\section*{Local electromagnetic response of a superconductor with arbitrary impurity scattering}

\subsection*{Conventions and the claim}

I set $\hbar=k_B=1$ and take unit volume. The carrier charge $e$ keeps its sign, $N_0$ is the normal density of states per spin, and $n/m=2N_0v_F^2/3$. The field is a uniform vector potential $\mathbf A\,e^{-i\Omega t}$, so the electric field is $i\Omega\mathbf A$. I define the kernel $K$ by $\mathbf j=-K\mathbf A$, which gives $\sigma=iK/\Omega$. At the imaginary frequency $\Omega=i\nu$ this becomes $\sigma=K/\nu$.

The Matsubara frequencies are $\omega=\pi T(2n+1)$ for all integers $n$ (the index is not the density), and $\nu=2\pi Tm\ge 0$. I write
\begin{equation}
\omega'=\omega+\nu,\qquad s=\sqrt{\omega^2+\Delta^2},\qquad s'=\sqrt{\omega'^2+\Delta^2},\qquad \gamma=1/\tau .
\end{equation}
The gap $\Delta$ is real, isotropic and frequency independent, the impurities are nonmagnetic, and $\Delta$, $T$, $\nu$, $\gamma$ are all small against the Fermi energy. The claim is
\begin{equation}
K(i\nu)=\frac{ne^2}{m}\,\pi T\sum_n\frac{1-(\omega\omega'-\Delta^2)/(ss')}{s+s'+\gamma}.
\label{main}
\end{equation}

\subsection*{Route 1: quasiclassical transport equation}

I use Nambu matrices with Pauli matrices $\tau_i$. Because the velocity is odd under $\mathbf p\to-\mathbf p$, the field enters both Nambu components with the same sign:
\begin{equation}
G^{-1}=i\omega-\xi\tau_3-\Delta\tau_1+a-\Sigma,\qquad a=e\,\mathbf v\cdot\mathbf A .
\end{equation}
The quasiclassical propagator is
\begin{equation}
\hat g=\frac{i}{\pi}\int d\xi\,\tau_3G .
\end{equation}
Weak isotropic scatterers in the Born approximation give $\Sigma=-(i\gamma/2)\langle\hat g\rangle\tau_3$, where the brackets average over the Fermi surface.

I subtract the right-hand Dyson equation from the left-hand one. The energy $\xi$ multiplies the unit matrix in $G^{-1}\tau_3$, so it cancels, and the $\xi$ integral leaves
\begin{equation}
\hat M\hat g-\hat g\hat M=0,\qquad \hat M=\omega\tau_3+\Delta\tau_2-ia\tau_3+\frac{\gamma}{2}\langle\hat g\rangle ,
\end{equation}
with products understood in frequency space as well. The normalisation condition is $\hat g\hat g=1$.

Without the field the solution is
\begin{equation}
\hat g_0(\omega)=\frac{\omega\tau_3+\Delta\tau_2}{s},\qquad \hat M_0=\left(s+\frac{\gamma}{2}\right)\hat g_0 .
\end{equation}
Scattering changes the length of $\hat M_0$ and leaves its direction alone.

Now I go to first order. The correction $\hat g_1(\omega',\omega)$ is odd in $\mathbf v$, so its Fermi-surface average vanishes, and the self-energy acquires no correction. Nor does the isotropic gap, since a scalar has no term linear in $\mathbf A$. Writing $\hat g_0'=\hat g_0(\omega')$, I have
\begin{equation}
\left(s'+\frac{\gamma}{2}\right)\hat g_0'\hat g_1-\left(s+\frac{\gamma}{2}\right)\hat g_1\hat g_0
=-ia\left(\hat g_0'\tau_3-\tau_3\hat g_0\right).
\label{linear}
\end{equation}
Normalisation to first order reads $\hat g_0'\hat g_1+\hat g_1\hat g_0=0$. I use it to replace $\hat g_1\hat g_0$ in (\ref{linear}), then multiply from the left by $\hat g_0'$, whose square is 1:
\begin{equation}
\hat g_1=-ia\,\frac{\tau_3-\hat g_0'\tau_3\hat g_0}{s+s'+\gamma}.
\end{equation}
The trace that carries the current is
\begin{equation}
\frac12\,\mathrm{Tr}\,\tau_3\hat g_1=-ia\,\frac{1-(\omega\omega'-\Delta^2)/(ss')}{s+s'+\gamma}.
\end{equation}

From the definition of $\hat g$, the current is
\begin{equation}
\mathbf j=-2\pi i\,eN_0T\sum_n\left\langle\mathbf v\,\tfrac12\mathrm{Tr}\,\tau_3\hat g_1\right\rangle .
\end{equation}
With $\langle v_iv_j\rangle=\delta_{ij}v_F^2/3$ this yields (\ref{main}), up to one point. I did the $\xi$ integral before the frequency sum and left out the diamagnetic term. What this omits comes from states far from the Fermi surface, where $\Delta$, $T$, $\nu$ and $\gamma$ drop out, so the total omission is a constant. A static uniform $\mathbf A$ drives no current in a normal metal. At $\Delta=\nu=0$ every numerator in (\ref{main}) is zero, so the constant is zero too.

\subsection*{Route 2: pairing the eigenstates of the disordered metal}

Here I use no self-energy and no transport equation. Let $a,b$ label one-electron eigenstates of the disordered normal metal, with energies $\xi_a$ measured from the Fermi level. I pair each state with its time reverse and take $\Delta$ uniform. Each pair then has the propagator
\begin{equation}
G_a(\omega)=-\frac{i\omega+\xi_a\tau_3+\Delta\tau_1}{\omega^2+E_a^2},\qquad E_a=\sqrt{\xi_a^2+\Delta^2}.
\end{equation}
The velocity is odd under time reversal, so its matrix element $v_{ab}$ along the field multiplies the Nambu unit matrix. Linear response gives
\begin{equation}
K(i\nu)=\frac{ne^2}{m}+e^2\sum_{ab}|v_{ab}|^2\,T\sum_n\mathrm{Tr}\,G_a(\omega')G_b(\omega).
\end{equation}

The disorder enters through $|v_{ab}|^2$ alone. I take the normal metal to obey Drude's law, $\mathrm{Re}\,\sigma=(ne^2/m)\gamma/(\Omega^2+\gamma^2)$. The Kubo--Greenwood formula then fixes the average
\begin{equation}
\sum_{ab}|v_{ab}|^2\delta(\xi-\xi_a)\delta(\xi'-\xi_b)=\frac{N_0v_F^2}{3}L(\xi-\xi'),\qquad L(x)=\frac{1}{\pi}\frac{\gamma}{x^2+\gamma^2}.
\end{equation}
Evaluating the trace, with $E'=\sqrt{\xi'^2+\Delta^2}$,
\begin{equation}
\frac{mK}{ne^2}=1+\iint d\xi\,d\xi'\,L(\xi-\xi')\,T\sum_n\frac{\xi\xi'+\Delta^2-\omega\omega'}{(\omega'^2+E^2)(\omega^2+E'^2)} .
\label{double}
\end{equation}
The sum comes first here, and the order matters because the combined sum and integral converges conditionally.

For $\Delta=0$ I keep that order. The sum gives Fermi functions, and their integral at fixed $x=\xi-\xi'$ gives $-x^2/(x^2+\nu^2)$. Hence
\begin{equation}
\frac{mK_n}{ne^2}=1-\int dx\,L(x)\frac{x^2}{x^2+\nu^2}=\frac{\nu}{\nu+\gamma}.
\label{drude}
\end{equation}

In the difference $K-K_n$ the leading large-energy terms cancel, the remainder converges absolutely, and I may do the energy integrals first. Averaging $1/(\xi'-is)$ with the Lorentzian replaces $\xi'$ by $\xi$ and $s$ by $s+\gamma$. The remaining integrals are
\begin{equation}
\int\frac{\xi^2\,d\xi}{(\xi^2+s'^2)(\xi^2+b^2)}=\frac{\pi}{s'+b},\qquad
\int\frac{d\xi}{(\xi^2+s'^2)(\xi^2+b^2)}=\frac{\pi}{s'b(s'+b)},
\end{equation}
with $b=s+\gamma$. Restoring the factor $b/s$ from the average in the second case, I find
\begin{equation}
\iint\frac{L\,\xi\xi'\,d\xi\,d\xi'}{(\xi^2+s'^2)(\xi'^2+s^2)}=\frac{\pi}{s+s'+\gamma},\qquad
\iint\frac{L\,d\xi\,d\xi'}{(\xi^2+s'^2)(\xi'^2+s^2)}=\frac{\pi}{ss'(s+s'+\gamma)} .
\end{equation}
So $K-K_n$ is the right side of (\ref{main}) minus the same expression at $\Delta=0$. In the latter, only frequencies with $\omega<0<\omega'$ contribute. There are $\nu/(2\pi T)$ of them, each with numerator 2 and denominator $\nu+\gamma$. Their sum is $\nu/(\nu+\gamma)$, which is $K_n$ from (\ref{drude}). It cancels, and (\ref{main}) follows again.

\subsection*{Limits}

\textbf{Normal metal.} Equation (\ref{drude}) gives $\sigma(i\nu)=(ne^2/m)/(\nu+1/\tau)$, the Drude conductivity.

\textbf{Static response.} At $\nu=0$ I define $n_s/n=mK(0)/(ne^2)$ and obtain
\begin{equation}
\frac{n_s}{n}=\pi T\sum_n\frac{\Delta^2}{s^2\,[s+1/(2\tau)]}.
\end{equation}
For $T\to0$ the sum becomes $\frac12\int d\omega$. With $\alpha=1/(2\tau\Delta)$,
\begin{equation}
\frac{n_s}{n}=\frac1\alpha\left[\frac\pi2-\frac{\arccos\alpha}{\sqrt{1-\alpha^2}}\right]\quad(\alpha<1),
\label{closed}
\end{equation}
and for $\alpha>1$ the last fraction becomes $\mathrm{arcosh}\,\alpha/\sqrt{\alpha^2-1}$. As $\alpha\to\infty$, $n_s/n\to\pi\Delta\tau$.

\textbf{Absorption at $T=0$.} I do the frequency integral in (\ref{double}) and continue $i\nu\to\Omega+i0$. For $\Omega>0$,
\begin{equation}
\mathrm{Re}\,\sigma(\Omega)=\frac{ne^2}{m}\frac{\pi}{4\Omega}\iint d\xi\,d\xi'\,L(\xi-\xi')\left[1-\frac{\xi\xi'+\Delta^2}{EE'}\right]\delta(\Omega-E-E').
\label{abs}
\end{equation}
The delta function forces $|\xi-\xi'|\le\Omega$. If $\Omega\tau\ll1$, then $L\to\tau/\pi$, the $\xi\xi'$ term drops out by parity, and for $\Omega>2\Delta$
\begin{equation}
\frac{\mathrm{Re}\,\sigma}{ne^2\tau/m}=\frac1\Omega\int_\Delta^{\Omega-\Delta}dE\,\frac{E(\Omega-E)-\Delta^2}{\sqrt{E^2-\Delta^2}\sqrt{(\Omega-E)^2-\Delta^2}} ,
\label{mb}
\end{equation}
which is the Mattis--Bardeen result.

\textbf{Clean limit.} As $\gamma\to0$, $L$ becomes a delta function. It sets $\xi=\xi'$, where the bracket in (\ref{abs}) is zero, so absorption at the gap edge and above it disappears. The same follows at finite $T$ from the identity
\begin{equation}
\frac{1-(\omega\omega'-\Delta^2)/(ss')}{s+s'}=\frac1\nu\left(\frac{\omega'}{s'}-\frac{\omega}{s}\right).
\end{equation}
The sum telescopes to $K(i\nu)=ne^2/m$ for each $\nu>0$. Its bounded continuation is a constant, so $\mathrm{Re}\,\sigma=0$ at $\Omega\ne0$.

\subsection*{Numbers for a model Nb--Ta alloy line}

I treat a superconducting Nb--Ta wiring line as a model metal that meets the premises above, with uniform current and $T=0$. With $l=v_F\tau$ and $\xi_0=v_F/(\pi\Delta)$, the scattering rate follows from the length ratio alone:
\begin{equation}
\frac{1}{\tau\Delta}=\frac{\pi\xi_0}{l}.
\end{equation}
I evaluate (\ref{main}) for $l/\xi_0$ from 0.1 to 10, at $\nu=0$ and at $\nu/\Delta=2$.

\begin{center}
\begin{tabular}{cccc}
$l/\xi_0$ & $1/(\tau\Delta)$ & $n_s/n$ & $mK(i\nu)/(ne^2)$ \\
\hline
0.1 & 31.4 & 0.0860 & 0.104 \\
1 & 3.14 & 0.462 & 0.523 \\
10 & 0.314 & 0.891 & 0.914
\end{tabular}
\end{center}

Down the table both response columns grow. In each row the entry at finite $\nu$ exceeds the static one. These values belong to the model; composition enters through $l/\xi_0$ alone.

How short must the mean free path be before the dirty-limit form $n_s/n=\pi\Delta\tau$ can replace the full static response? The plot shows both at $T=0$ and $\nu=0$ against $l/\xi_0$, which is also the value of $\pi\Delta\tau$. The dirty-limit line is too high by a factor of 2.16 at $l/\xi_0=1$ and still by 16 percent at $l/\xi_0=0.1$, and the two curves merge only for still shorter paths, while towards long paths the full result levels off below the clean limit.

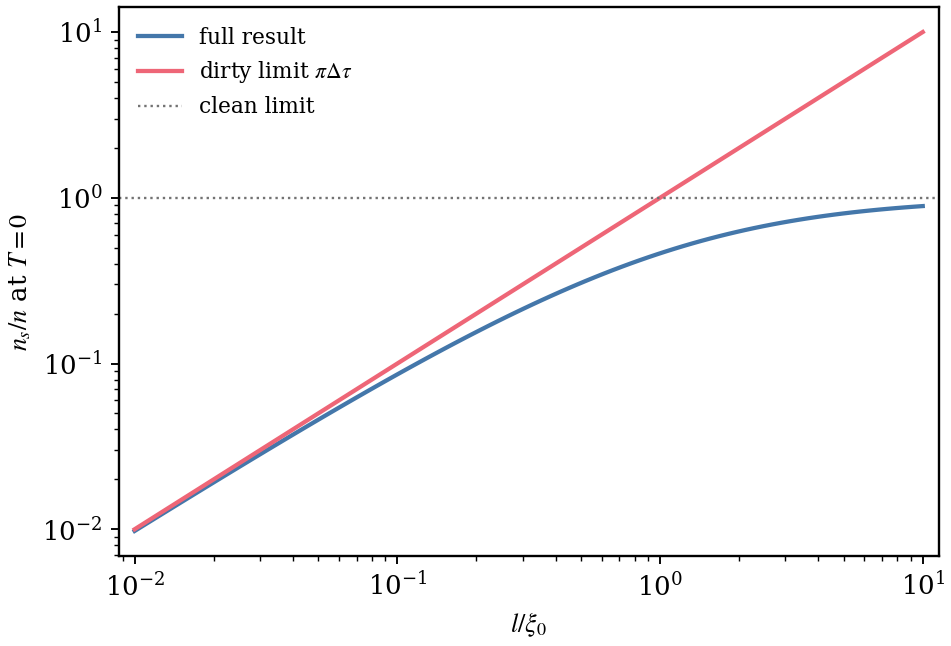

\subsection*{What each route assumes}

Both routes need a uniform field, nonmagnetic elastic scattering, an isotropic static gap and a constant density of states near the Fermi level.

Route 1 adds weak, isotropic scatterers treated in the Born approximation, with a self-energy built from the averaged propagator. It also uses the normalisation condition, and it fixes the high-energy constant by the absence of a static normal current. Its $\tau$ is the lifetime in the self-energy.

Route 2 adds time-reversal symmetry of the disordered metal, a uniform $\Delta$ in the eigenstate basis, and averaged velocity matrix elements that depend on $\xi-\xi'$ as a Lorentzian. It does not ask how the scatterers produce that Lorentzian. Its $\tau$ is the decay time in Drude's law, and it keeps the diamagnetic term explicitly. For the isotropic scatterers of route 1, setting $\Delta=0$ in (\ref{main}) gives Drude's law with the self-energy lifetime, so there the two times coincide.